# Length of maximum second harmonic on a trap-rich silicon-on-insulator line

**Question.** A coplanar line on trap-rich silicon-on-insulator carries a tone at 900 MHz. A voltage-dependent substrate charge generates a second harmonic. The harmonic power at the load is greatest for a line length $L_*$, where it equals $P_*$. One condition is changed at a time: drive, nonlinearity, frequency, substrate resistivity, metal resistance, one of the two attenuations, or phase matching. Which way do $L_*$ and $P_*$ move, and by how much?

## Premises and conventions

The voltage is $V=\mathrm{Re}(V_1e^{i\omega t}+V_2e^{2i\omega t})$, with peak phasors; the current is written likewise. Primes mark quantities per unit length. A power ratio in dB is $10\log_{10}$ of the ratio; dBm refers to 1 mW.

1. **Uniform line** from $z=0$ to $z=L$. At frequency $m\omega$ ($m=1,2$) it has series impedance $Z'_m$, shunt admittance $Y'_m$ and propagation constant $\gamma_m=\sqrt{Z'_mY'_m}=\alpha_m+i\beta_m$. The $\alpha_m>0$ are amplitude attenuations: power decays as $e^{-2\alpha_mz}$.
2. **Low loss.** The characteristic impedance is taken as one real $Z_0$ at both frequencies, so $Z'_m=\gamma_mZ_0$ and $Y'_m=\gamma_m/Z_0$.
3. **Weak quadratic nonlinearity.** The substrate adds a charge $KV^2$ per unit length, with $K$ real and uniform. The harmonic is found to first order in $K$, the fundamental to zeroth order.
4. **Matched ends** at both frequencies. The generator emits no harmonic.
5. **Phase matching.** The mismatch $\Delta\beta=\beta_2-2\beta_1$ is zero.

The results hold under these premises. Change 7 drops premise 5.

## The forward harmonic

The fundamental is $V_1=V_0e^{-\gamma_1z}$, with $V_0$ real and input power $P_1=V_0^2/2Z_0$. The charge $KV^2$ has the phasor $KV_1^2/2$ at $2\omega$. Its time derivative is a shunt current $i\omega KV_1^2$ per unit length. The telegrapher equations for the harmonic read

$$\frac{dV_2}{dz}=-\gamma_2Z_0I_2,\qquad \frac{dI_2}{dz}=-\frac{\gamma_2}{Z_0}V_2-i\omega KV_1^2 .$$

The forward wave $a=(V_2+Z_0I_2)/2$ decouples from the backward wave:

$$\frac{da}{dz}=-\gamma_2a-\frac{i\omega KZ_0V_0^2}{2}\,e^{-2\gamma_1z}.$$

The matched input gives $a(0)=0$. The matched load returns no wave, so it receives $P_2=|a(L)|^2/2Z_0$.

Write $p=2\alpha_1$ for the decay rate of the source and $q=\alpha_2$ for that of the harmonic. Integration gives

$$P_2=S\,|F(L)|^2,\qquad S=\tfrac12\,\omega^2K^2Z_0^3P_1^2, \tag{1}$$

$$F(L)=\int_0^L e^{-pz}\,e^{-q(L-z)}\,e^{i\Delta\beta z}\,dz. \tag{2}$$

The three factors are the source strength at $z$, the loss on the way to the load, and the relative phase. With $\Delta\beta=0$,

$$F(L)=\frac{e^{-pL}-e^{-qL}}{q-p}. \tag{3}$$

Expansion for a short line shows growth as length squared:

$$P_2=SL^2\left[1-(p+q)L+O(L^2)\right]. \tag{4}$$

## The peak

From (3), $dF/dL=e^{-pL}-qF$: generation minus loss. The two balance where $pe^{-pL}=qe^{-qL}$, which has a single root. Since $F$ is positive and vanishes as $L\to0$ and $L\to\infty$, this root is the maximum:

$$\boxed{L_*=\frac{\ln(\alpha_2/2\alpha_1)}{\alpha_2-2\alpha_1}} \tag{5}$$

With $r=q/p$,

$$P_*=SF_*^2,\qquad F_*=\frac{e^{-pL_*}}{q}=\frac{r^{-r/(r-1)}}{p}. \tag{6}$$

For $q=p$ the limits are $F=Le^{-qL}$, $L_*=1/q$ and $F_*=1/(eq)$.

## Four rules for predicting a response

**A. Prefactor.** $S$ multiplies the whole curve $P_2(L)$. A change confined to $S$ alters the height of the peak and leaves its position.

**B. Sign.** Equation (5) equals

$$L_*=\int_0^\infty\frac{du}{(u+p)(u+q)}.$$

This integrand falls when $p$ or $q$ rises. So does the integrand of (2) at $\Delta\beta=0$. More loss at either frequency therefore shortens $L_*$ and lowers $P_*$.

**C. Scaling.** Multiply both attenuations by $\lambda$. Then $F(L)$ becomes $F(\lambda L)/\lambda$, so $L_*\to L_*/\lambda$ and $P_*\to P_*/\lambda^2$.

**D. Weights.** Logarithmic differentiation of (5) and (6) at fixed $S$ gives

$$d\ln L_*=-w_1\,d\ln\alpha_1-w_2\,d\ln\alpha_2,$$

$$d\ln P_*=-2h_1\,d\ln\alpha_1-2h_2\,d\ln\alpha_2,$$

$$w_1=\frac1{\ln r}-\frac1{r-1},\qquad h_2=\frac{r\,(r-1-\ln r)}{(r-1)^2}.$$

Rule C fixes the other two: $w_2=1-w_1$ and $h_1=1-h_2$.

## The reference line

Model: thin coplanar strips lie in the plane between air and a nonmagnetic silicon half-space, with quasi-static fields. The buried oxide and the trap-rich layer are given no thickness. They enter through $K$ and an effective substrate resistivity $\rho$.

Let $C'_a$ be the capacitance with air on both sides. By mirror symmetry that field has no normal component in the slots, so it also meets the interface conditions with silicon below. Each half-space contributes $C'_a/2$, weighted by its complex relative permittivity. The inductance is taken as that of the air-filled line. With $c$ the speed of light and $\varepsilon_r$ the dielectric constant of silicon,

$$C'=n^2C'_a,\quad G'=\frac{C'_a}{2\varepsilon_0\rho},\quad L'=\frac1{c^2C'_a},\quad n^2=\frac{1+\varepsilon_r}{2}.$$

Hence $Z_0=\sqrt{L'/C'}=1/(cnC'_a)$. The metal resistance $R'$, as well as $\rho$, $\varepsilon_r$ and $K$, is assumed independent of frequency. Expand $\gamma_m=\sqrt{(R'+im\omega L')(G'+im\omega C')}$ to first order in $R'$ and $G'$:

$$\beta_m=\frac{mn\omega}{c},\qquad \alpha_1=\alpha_2=\alpha=\alpha_c+\alpha_s,$$

$$\alpha_c=\frac{R'}{2Z_0},\qquad \alpha_s=\frac{G'Z_0}{2}=\frac1{4\varepsilon_0cn\rho}. \tag{7}$$

To this order the line is phase matched and $r=1/2$. Equations (5) and (6) reduce to

$$L_*=\frac{\ln2}{\alpha},\qquad P_*=\frac{S}{16\alpha^2}. \tag{8}$$

The weights are $w_1=2-1/\ln2=$ 0.557, $w_2=$ 0.443, $h_1=2-2\ln2=$ 0.614 and $h_2=$ 0.386.

**Inputs.** The drive is $P_1=$ 100 mW at 900 MHz. For silicon $\varepsilon_r=$ 11.7 (compiled static value, Ioffe Institute). Four parameters are assumed, so the numbers below belong to the model:

- $Z_0=$ 50 Ω
- $R'=$ 200 Ω/m
- $\rho=$ 30 Ω m
- $K=$ 10⁻¹⁴ F/(V m)

**Reference values.** Equation (7) gives $\beta_1=$ 47.5 rad/m, $\alpha_c=$ 2 Np/m and $\alpha_s=$ 1.25 Np/m. Thus $\alpha=$ 3.25 Np/m, of which the substrate's share is $\eta=\alpha_s/\alpha=$ 0.384. The peak lies at $L_*=$ 21.4 cm, with $P_*=$ -49.3 dBm.

The expansion parameters of premises 2 and 3 are $R'/\omega L'=$ 0.084, $G'/\omega C'=$ 0.052 and $KV_0/C'=$ 1.9 × 10⁻⁴.

## Changes, one at a time

Each change starts from the reference line.

### 1. Drive doubled, or nonlinearity halved

*Reasoning.* The source current is proportional to $KV_0^2$, hence to $KP_1$. Neither $K$ nor $P_1$ enters the attenuations. By rule A the peak stays in place. Doubling $P_1$ doubles the harmonic amplitude and quadruples its power. Halving $K$ divides that power by four.

*Calculation.* In both cases $L_*=$ 21.4 cm. Equation (1) gives $P_*=$ -43.2 dBm for the doubled drive and -55.3 dBm for the halved $K$. The position of the peak thus carries no information on $K$.

### 2. Frequency doubled

*Reasoning.* The same nonlinear charge is moved twice as fast, so the source current doubles. The attenuations (7) contain no frequency, and $\beta_2=2\beta_1$ still holds. Rule A predicts the same $L_*$ and four times the power.

*Calculation.* At 1800 MHz, $L_*=$ 21.4 cm and $P_*=$ -43.2 dBm. Counted in wavelengths of the fundamental, $L_*$ grows from 1.62 to 3.23. Attenuation sets the position of the peak; wavelength does not.

### 3. Substrate resistivity doubled at fixed $K$

*Reasoning.* The shunt loss falls. The fundamental drives the harmonic over a longer stretch, and the harmonic survives over a longer distance. By rule B both $L_*$ and $P_*$ rise. The substrate's share of the loss is halved, so rule C applies with $\lambda=1-\eta/2=$ 0.808. Prediction: $L_*$ grows by the factor 1.24 and $P_*$ by 1.85 dB.

*Calculation.* Equation (7) gives $\alpha=$ 2.62 Np/m. Then $L_*=$ 26.4 cm and $P_*=$ -47.4 dBm.

*Consequences.* At fixed $K$, the more resistive substrate gives the higher harmonic peak. To restore the old peak, $K$ must be multiplied by $\lambda$. As $\rho\to\infty$ the metal loss remains, and $L_*$ tends to $(\ln2)/\alpha_c=$ 34.7 cm.

### 4. Metal resistance doubled

*Reasoning.* The series loss rises at both frequencies, so $L_*$ and $P_*$ fall. The metal's share $1-\eta$ is doubled, so $\lambda=2-\eta=$ 1.62. Prediction: $L_*$ is multiplied by 0.619 and $P_*$ falls by 4.17 dB.

*Calculation.* Now $\alpha=$ 5.25 Np/m, $L_*=$ 13.2 cm and $P_*=$ -53.4 dBm.

*Consequence.* By (8), $e^{-\alpha L_*}=1/2$ for any $\alpha$. In changes 3 and 4 the peak follows the point where the fundamental has fallen to half its input amplitude.

Compared with a change of $K$, which shifts the whole curve $P_2(L)$, a change of loss hardly affects a short line but moves the peak. The plot shows (1) with (3) at $P_1=$ 100 mW and 900 MHz, for the reference line and for $K$ halved, $\rho$ doubled or $R'$ doubled. Halving $K$ lowers the power by 6.02 dB at every length, while the two loss curves leave the reference curve gradually and peak at 26.4 cm ($\rho$ doubled) and 13.2 cm ($R'$ doubled) instead of 21.4 cm.

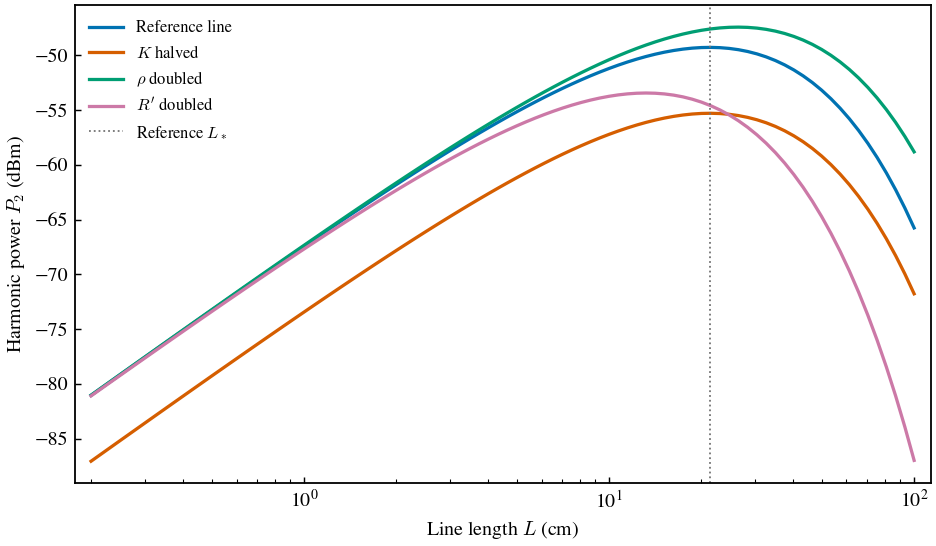

### 5. Attenuation of the harmonic alone doubled

The phase constants, $Z_0$ and $\alpha_1$ are held fixed.

*Reasoning.* Loss catches up with generation sooner, so $L_*$ and $P_*$ fall. The ratio $r$ changes, so the size comes from rule D. Freeze the weights at their reference values. Then $L_*$ is multiplied by about $2^{-w_2}=$ 0.736, and $P_*$ by about $2^{-2h_2}$, a change of −2.33 dB.

*Calculation.* Now $p=q=2\alpha$, the limiting case of (5). Thus $L_*=1/(2\alpha)=$ 15.4 cm, a factor $1/(2\ln2)=$ 0.721. The peak power is multiplied by $(2/e)^2$, a change of −2.67 dB.

### 6. Attenuation of the fundamental alone doubled

The phase constants, $Z_0$ and $\alpha_2$ are held fixed.

*Reasoning.* The source dies out sooner, so $L_*$ and $P_*$ fall again. Since $w_1>w_2$ and $h_1>h_2$, both should fall further than in change 5. Frozen weights give a factor of about $2^{-w_1}=$ 0.680 in length, and $2^{-2h_1}$, or −3.69 dB, in power.

*Calculation.* Now $p=4\alpha$ and $q=\alpha$. Thus $L_*=(\ln4)/(3\alpha)=$ 14.2 cm, a factor $2/3$. The peak power is multiplied by $4^{-2/3}$, a change of −4.01 dB. In changes 5 and 6 the frozen weights give the right signs and the right order, and understate each fall.

### 7. Phase matching spoiled

Assume that $\beta_2$ rises by 3 % at fixed attenuations and $Z_0$. Then $\Delta\beta=$ 2.85 rad/m, and $y=\Delta\beta/\alpha=$ 0.879.

*Reasoning.* The contributions to (2) no longer share one phase. By the triangle inequality the power drops at every length.

For the size, treat the phase-matched integrand as a weight on $0\le z\le L$. The variance of $z$ under this weight is

$$\sigma^2=\frac1{(q-p)^2}-\frac{L^2}{4\sinh^2[(q-p)L/2]}.$$

To second order in $\Delta\beta$, the mismatch multiplies $P_2$ by $1-\Delta\beta^2\sigma^2$. Because $u/\sinh u$ falls with $|u|$, the variance grows with $L$. Longer lines lose a larger fraction, so the peak moves to a shorter length, for either sign of $\Delta\beta$.

At the phase-matched peak, (3) gives $d^2\ln P_2/dL^2=-2pq$. The shift is therefore $\delta L_*=-\Delta\beta^2(d\sigma^2/dL)/(2pq)$. For the reference line,

$$\frac{\delta L_*}{L_*}=-\frac{3\ln2-2}{2}\,y^2,\qquad \frac{\delta P_*}{P_*}=-\left[1-2(\ln2)^2\right]y^2 .$$

Prediction: $L_*$ falls by 3.07 % and $P_*$ by 3.02 %.

*Calculation.* Equation (2) gives

$$|F|^2=\frac{e^{-2pL}+e^{-2qL}-2e^{-(p+q)L}\cos(\Delta\beta L)}{(q-p)^2+\Delta\beta^2}. \tag{9}$$

With $p=2\alpha$, $q=\alpha$ and $x=\alpha L$, the stationary points obey

$$3\cos(yx)+y\sin(yx)=e^x+2e^{-x}.$$

The first positive root is $x=$ 0.673, so $L_*=$ 20.7 cm. The length falls by 2.91 % and the peak power by 2.90 %.

## The same changes on a short line

Fix the length at $\ell=$ 2 mm. The reference line then delivers -81.1 dBm of harmonic.

*Reasoning.* A change of $S$ acts in full at any length. By (4), a change of loss alters $\ln P_2$ by $-(\delta p+\delta q)\ell$ to first order in $\ell$. Here $\alpha\ell=$ 0.0065, so the response to loss is much weaker than at the peak. Mismatch enters at second order, through $\sigma^2\to\ell^2/12$.

*Calculation.* The last column follows from (1) with (3) or (9).

| Change | $L_*$ (cm) | Change of $P_*$ (dB) | Change of $P_2(\ell)$ (dB) |
|---|---|---|---|
| None | 21.4 | 0 | 0 |
| $P_1$ doubled | 21.4 | +6.02 | +6.02 |
| $K$ halved | 21.4 | −6.02 | −6.02 |
| $\omega$ doubled | 21.4 | +6.02 | +6.02 |
| $\rho$ doubled | 26.4 | +1.85 | +0.0162 |
| $R'$ doubled | 13.2 | −4.17 | −0.0521 |
| $\alpha_2$ doubled | 15.4 | −2.67 | −0.0282 |
| $\alpha_1$ doubled | 14.2 | −4.01 | −0.0563 |
| $\beta_2$ raised | 20.7 | −0.128 | −1.18 × 10⁻⁵ |

Each of the four loss changes moves the peak power by more than 1 dB, and the output of the short line by less than a tenth of a decibel. Halving $K$ lowers both by 6.02 dB.